\section{Light-scattering size bias for a lognormal abrasive}

Dynamic light scattering (DLS) on a silica slurry returns a cumulant diameter $d_{\mathrm C}$. For a lognormal population of small Rayleigh-scattering spheres this differs from both the number median $d_g$ and the volume median $d_{\mathrm V}$. With $\sigma_g$ the geometric standard deviation and $L=\ln\sigma_g$,
\begin{equation}
d_{\mathrm C}=\frac{\langle d^6\rangle}{\langle d^5\rangle}=d_g\,e^{11L^2/2},
\qquad
d_{\mathrm V}=d_g\,e^{3L^2}.
\label{eq:result}
\end{equation}
Angle brackets are averages over particle number. The volume median is the diameter below which half of the solid volume lies.

The worked case is a model of narrow St\"ober silica with $\sigma_g=$ 1.1 and an assumed number median of 20 nm. Here $L=$ 0.09531, and Eq.~\eqref{eq:result} gives:

\begin{center}
\begin{tabular}{lcc}
Diameter & Value (nm) & Excess over $d_g$ \\
\hline
Number median $d_g$ & 20 & 0 \\
Volume median $d_{\mathrm V}$ & 20.55 & 2.76 \% \\
Cumulant diameter $d_{\mathrm C}$ & 21.02 & 5.12 \%
\end{tabular}
\end{center}

The nanometre values rest on the assumed median. The percentages depend on $\sigma_g$ alone.

The gap between the cumulant diameter and the volume median widens steadily as $\sigma_g$ grows, when both are plotted relative to the number median $d_g$. The two curves meet at one for a single sphere size, and the model silica, marked at $\sigma_g=$ 1.1, lies close to that limit.

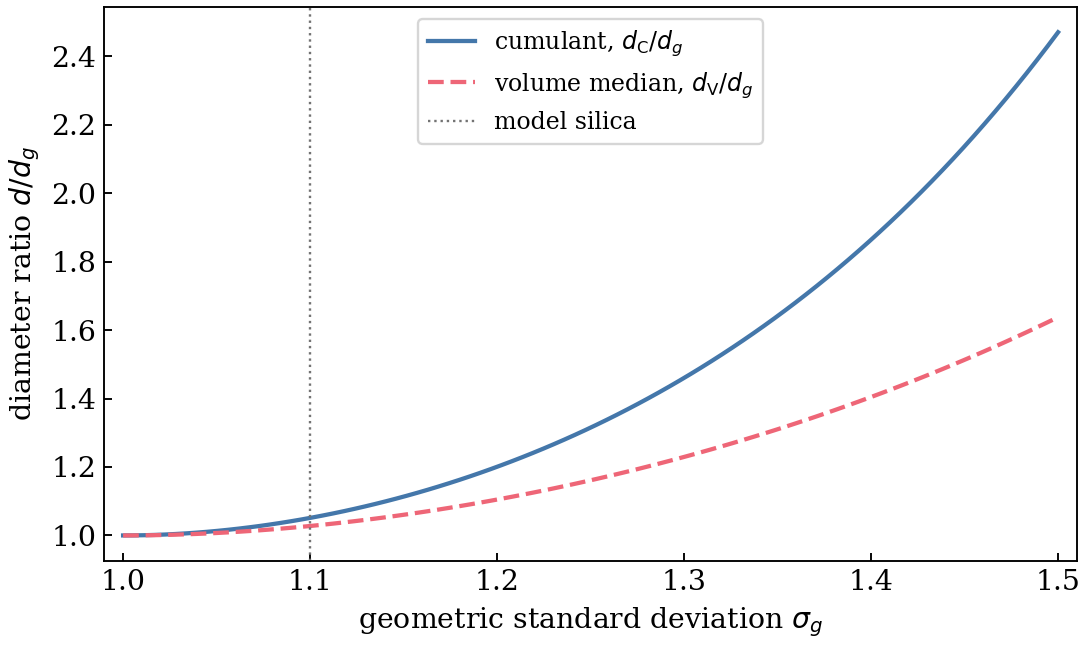

\section{Common ground: from the signal to an average}

Let the spheres be homogeneous, share one refractive index, and diffuse independently in a dilute liquid of viscosity $\eta$ at temperature $T$. Light is scattered once. In the Rayleigh limit the field scattered by a sphere is proportional to its volume, so its intensity is proportional to $d^6$. We apply this weight to every diameter in the distribution.

Take the hydrodynamic diameter equal to the geometric diameter $d$. The Stokes--Einstein relation for a sphere with a no-slip surface is then
\begin{equation}
D(d)=\frac{k_{\mathrm B}T}{3\pi\eta d}.
\end{equation}
At scattering wavenumber $q$, the field correlation of one sphere decays as $e^{-\Gamma\tau}$, with $\Gamma=q^2D(d)$ and delay $\tau$. Independent positions remove the cross terms between spheres. The normalised field correlation function, with the optical carrier removed, is therefore
\begin{equation}
g_1(\tau)=\frac{\langle d^6e^{-\Gamma(d)\tau}\rangle}{\langle d^6\rangle}.
\label{eq:g1}
\end{equation}
The cumulants $K_1$ and $K_2$ are defined by $\ln g_1=-K_1\tau+K_2\tau^2/2-\cdots$ at short delay. The initial slope gives
\begin{equation}
K_1=\frac{\langle d^6\Gamma\rangle}{\langle d^6\rangle}
=\frac{q^2k_{\mathrm B}T}{3\pi\eta}\,
\frac{\langle d^5\rangle}{\langle d^6\rangle}.
\end{equation}
The cumulant diameter is the diameter of the single sphere size that would have this decay rate, $K_1=q^2k_{\mathrm B}T/(3\pi\eta d_{\mathrm C})$. Hence
\begin{equation}
\frac{1}{d_{\mathrm C}}=\frac{\langle d^6\,d^{-1}\rangle}{\langle d^6\rangle},
\qquad
d_{\mathrm C}=\frac{\langle d^6\rangle}{\langle d^5\rangle}.
\label{eq:harmonic}
\end{equation}
So $d_{\mathrm C}$ is the harmonic mean diameter under intensity weighting.

Now let $x=\ln d$ and $\mu=\ln d_g$, with lengths measured in one fixed unit. A lognormal population has the number density in $x$
\begin{equation}
p(x)=\frac{1}{\sqrt{2\pi}\,L}
\exp\!\left[-\frac{(x-\mu)^2}{2L^2}\right],
\qquad L>0.
\label{eq:p}
\end{equation}
The two routes below evaluate the averages of this density in different ways.

\section{Route 1: moments by completing the square}

The $k$th number moment is $\langle d^k\rangle=\int e^{kx}p(x)\,dx$, taken over the whole line. Its exponent can be rearranged as
\begin{equation}
kx-\frac{(x-\mu)^2}{2L^2}
=k\mu+\frac{k^2L^2}{2}-\frac{(x-\mu-kL^2)^2}{2L^2}.
\label{eq:square}
\end{equation}
The last term describes a Gaussian of unchanged width centred at $\mu+kL^2$. With the prefactor of Eq.~\eqref{eq:p} it integrates to one, which leaves
\begin{equation}
\langle d^k\rangle=d_g^k\,e^{k^2L^2/2}.
\label{eq:moments}
\end{equation}
Setting $k=6$ and $k=5$ and dividing,
\begin{equation}
d_{\mathrm C}=\frac{d_g^6e^{36L^2/2}}{d_g^5e^{25L^2/2}}
=d_g\,e^{11L^2/2}.
\end{equation}

For the volume median, weight each sphere by $d^3$. The factor $\pi/6$ in the sphere volume cancels on normalisation. The fraction of solid volume in spheres smaller than $a$ is
\begin{equation}
F_3(a)=\frac{1}{\langle d^3\rangle}\int_{-\infty}^{\ln a}e^{3x}p(x)\,dx.
\end{equation}
Equation~\eqref{eq:square} with $k=3$ turns the integrand into a normalised Gaussian centred at $\mu+3L^2$, so
\begin{equation}
F_3(a)=\frac12\left[1+\operatorname{erf}
\!\left(\frac{\ln a-\mu-3L^2}{\sqrt2\,L}\right)\right].
\label{eq:F3}
\end{equation}
This function increases strictly with $a$ and equals one half when the argument of the error function is zero. Therefore $\ln d_{\mathrm V}=\mu+3L^2$, or $d_{\mathrm V}=d_ge^{3L^2}$.

\section{Route 2: widening the distribution}

This route starts from a population of one size and increases the variance $s$ of $\ln d$ from zero to $L^2$. The variable $s$ labels a family of distributions; it is not time. Write $p(x,s)$ for Eq.~\eqref{eq:p} with $L^2$ replaced by $s$. Differentiation gives
\begin{equation}
\frac{\partial p}{\partial s}
=\left[\frac{(x-\mu)^2}{2s^2}-\frac{1}{2s}\right]p
=\frac12\frac{\partial^2p}{\partial x^2},
\label{eq:heat}
\end{equation}
so widening a lognormal is diffusion along the logarithmic size axis.

\subsection{Weighting becomes drift}

For a weight $d^k$, define
\begin{equation}
p_k(x,s)=e^{k(x-\mu)-k^2s/2}\,p(x,s).
\label{eq:pk}
\end{equation}
Insert $p=e^{-k(x-\mu)+k^2s/2}p_k$ into Eq.~\eqref{eq:heat} and cancel the common exponential:
\begin{equation}
\frac{\partial p_k}{\partial s}+\frac{k^2}{2}p_k
=\frac12\left(\frac{\partial^2p_k}{\partial x^2}
-2k\frac{\partial p_k}{\partial x}+k^2p_k\right).
\end{equation}
The terms in $k^2$ cancel, leaving
\begin{equation}
\frac{\partial p_k}{\partial s}
=\frac12\frac{\partial^2p_k}{\partial x^2}
-k\frac{\partial p_k}{\partial x}.
\label{eq:drift}
\end{equation}
The weight has become a drift of $k$ per unit of $s$.

Integrating Eq.~\eqref{eq:drift} over $x$ leaves boundary terms, which vanish because of the Gaussian tails. The total mass of $p_k$ is therefore independent of $s$. To find it, put $x=\mu+\sqrt s\,z$. The mass is the integral over $z$ of $e^{k\sqrt s\,z-k^2s/2}$ times the standard normal density. For $0<s\le1$ and $k\ge0$ the integrand is bounded by $e^{k|z|}$ times that density, which is integrable. Dominated convergence gives a mass of one as $s\to0$, and hence at every $s$. Thus $p_k$ is the normalised density of $\ln d$ under the weight $d^k$.

\subsection{Cumulant diameter}

By Eq.~\eqref{eq:harmonic}, we need the mean of $1/d=e^{-x}$ in the density with $k=6$:
\begin{equation}
H(s)=\int_{-\infty}^{\infty}e^{-x}p_6(x,s)\,dx.
\end{equation}
Differentiate with respect to $s$, use Eq.~\eqref{eq:drift}, and integrate by parts. The second-derivative term gives $+H/2$ and the drift term gives $-6H$:
\begin{equation}
\frac{dH}{ds}=\left(\frac12-6\right)H=-\frac{11}{2}H.
\end{equation}
The same limit argument gives $H(s)\to1/d_g$ as $s\to0$. Hence $H(L^2)=e^{-11L^2/2}/d_g$, and
\begin{equation}
d_{\mathrm C}=\frac{1}{H(L^2)}=d_g\,e^{11L^2/2}.
\end{equation}
The exponent now has a direct reading. Intensity weighting contributes $6L^2$, and harmonic averaging takes back $L^2/2$.

\subsection{Volume median}

Set $k=3$ and follow the drift with $y=x-\mu-3s$. In this coordinate the weighted density $v(y,s)=p_3(\mu+3s+y,s)$ obeys
\begin{equation}
\frac{\partial v}{\partial s}=\frac12\frac{\partial^2v}{\partial y^2}.
\end{equation}
As $s\to0$ it starts as unit mass at $y=0$. Its mirror image $v(-y,s)$ obeys the same equation and has the same start. By Widder's uniqueness theorem, a nonnegative solution of this diffusion equation on the line is fixed by its initial mass distribution, so $v$ is even in $y$. Half of the volume therefore lies on each side of $y=0$. At $s=L^2$ this point is $x=\mu+3L^2$, which gives $d_{\mathrm V}=d_ge^{3L^2}$.

\section{What each route assumes}

\textbf{Both routes} assume the scattering model of the common section: independent, homogeneous spheres of one refractive index, single scattering, the Rayleigh weight $d^6$, and Stokes--Einstein diffusion with equal hydrodynamic and geometric diameters. Both take the number distribution to be lognormal. Their independence lies in how the averages are evaluated, not in the optics.

\textbf{Route 1} works at one fixed width. It assumes the normalisation of a shifted Gaussian and uses the error function for the median. The lognormal form enters through Eq.~\eqref{eq:square}. The moment ratio in Eq.~\eqref{eq:harmonic} comes before that step and holds for any size distribution with a finite sixth moment.

\textbf{Route 2} works with the whole family of widths from zero to $L^2$. It assumes the diffusion equation~\eqref{eq:heat}, the single-size limit, tails that remove the boundary terms, and uniqueness for the median. It requires neither the moment formula~\eqref{eq:moments} nor the error function.

\section{Using the result on a slurry}

\subsection{Converting a DLS reading}

The second cumulant supplies the width. Expanding Eq.~\eqref{eq:g1} to second order gives $K_2$ as the intensity-weighted variance of $\Gamma$. With Eq.~\eqref{eq:moments}, the polydispersity index $Q=K_2/K_1^2$ is
\begin{equation}
Q=\frac{\langle d^4\rangle\langle d^6\rangle}{\langle d^5\rangle^2}-1
=e^{L^2}-1.
\label{eq:Q}
\end{equation}
Replacing $e^{L^2}$ by $1+Q$ in Eq.~\eqref{eq:result} yields
\begin{equation}
d_g=d_{\mathrm C}(1+Q)^{-11/2},
\qquad
d_{\mathrm V}=d_{\mathrm C}(1+Q)^{-5/2}.
\end{equation}
For the model silica, $Q=$ 0.00913, and the cumulant diameter exceeds the volume median by 2.30 \%.

\subsection{Counting abrasive particles}

At solid volume fraction $\phi$, the number of spheres per slurry volume is $N=6\phi/(\pi\langle d^3\rangle)$. Treating all spheres as having diameter $d_{\mathrm C}$ gives instead $N_{\mathrm C}=6\phi/(\pi d_{\mathrm C}^3)$. Their ratio is
\begin{equation}
\frac{N_{\mathrm C}}{N}=\frac{\langle d^3\rangle}{d_{\mathrm C}^3}
=e^{(9/2-33/2)L^2}=e^{-12L^2}.
\end{equation}
In the model silica this substitution undercounts the abrasive by 10.3 \%. The volume-weighted size bias and the particle-count error thus follow from the same width $L$.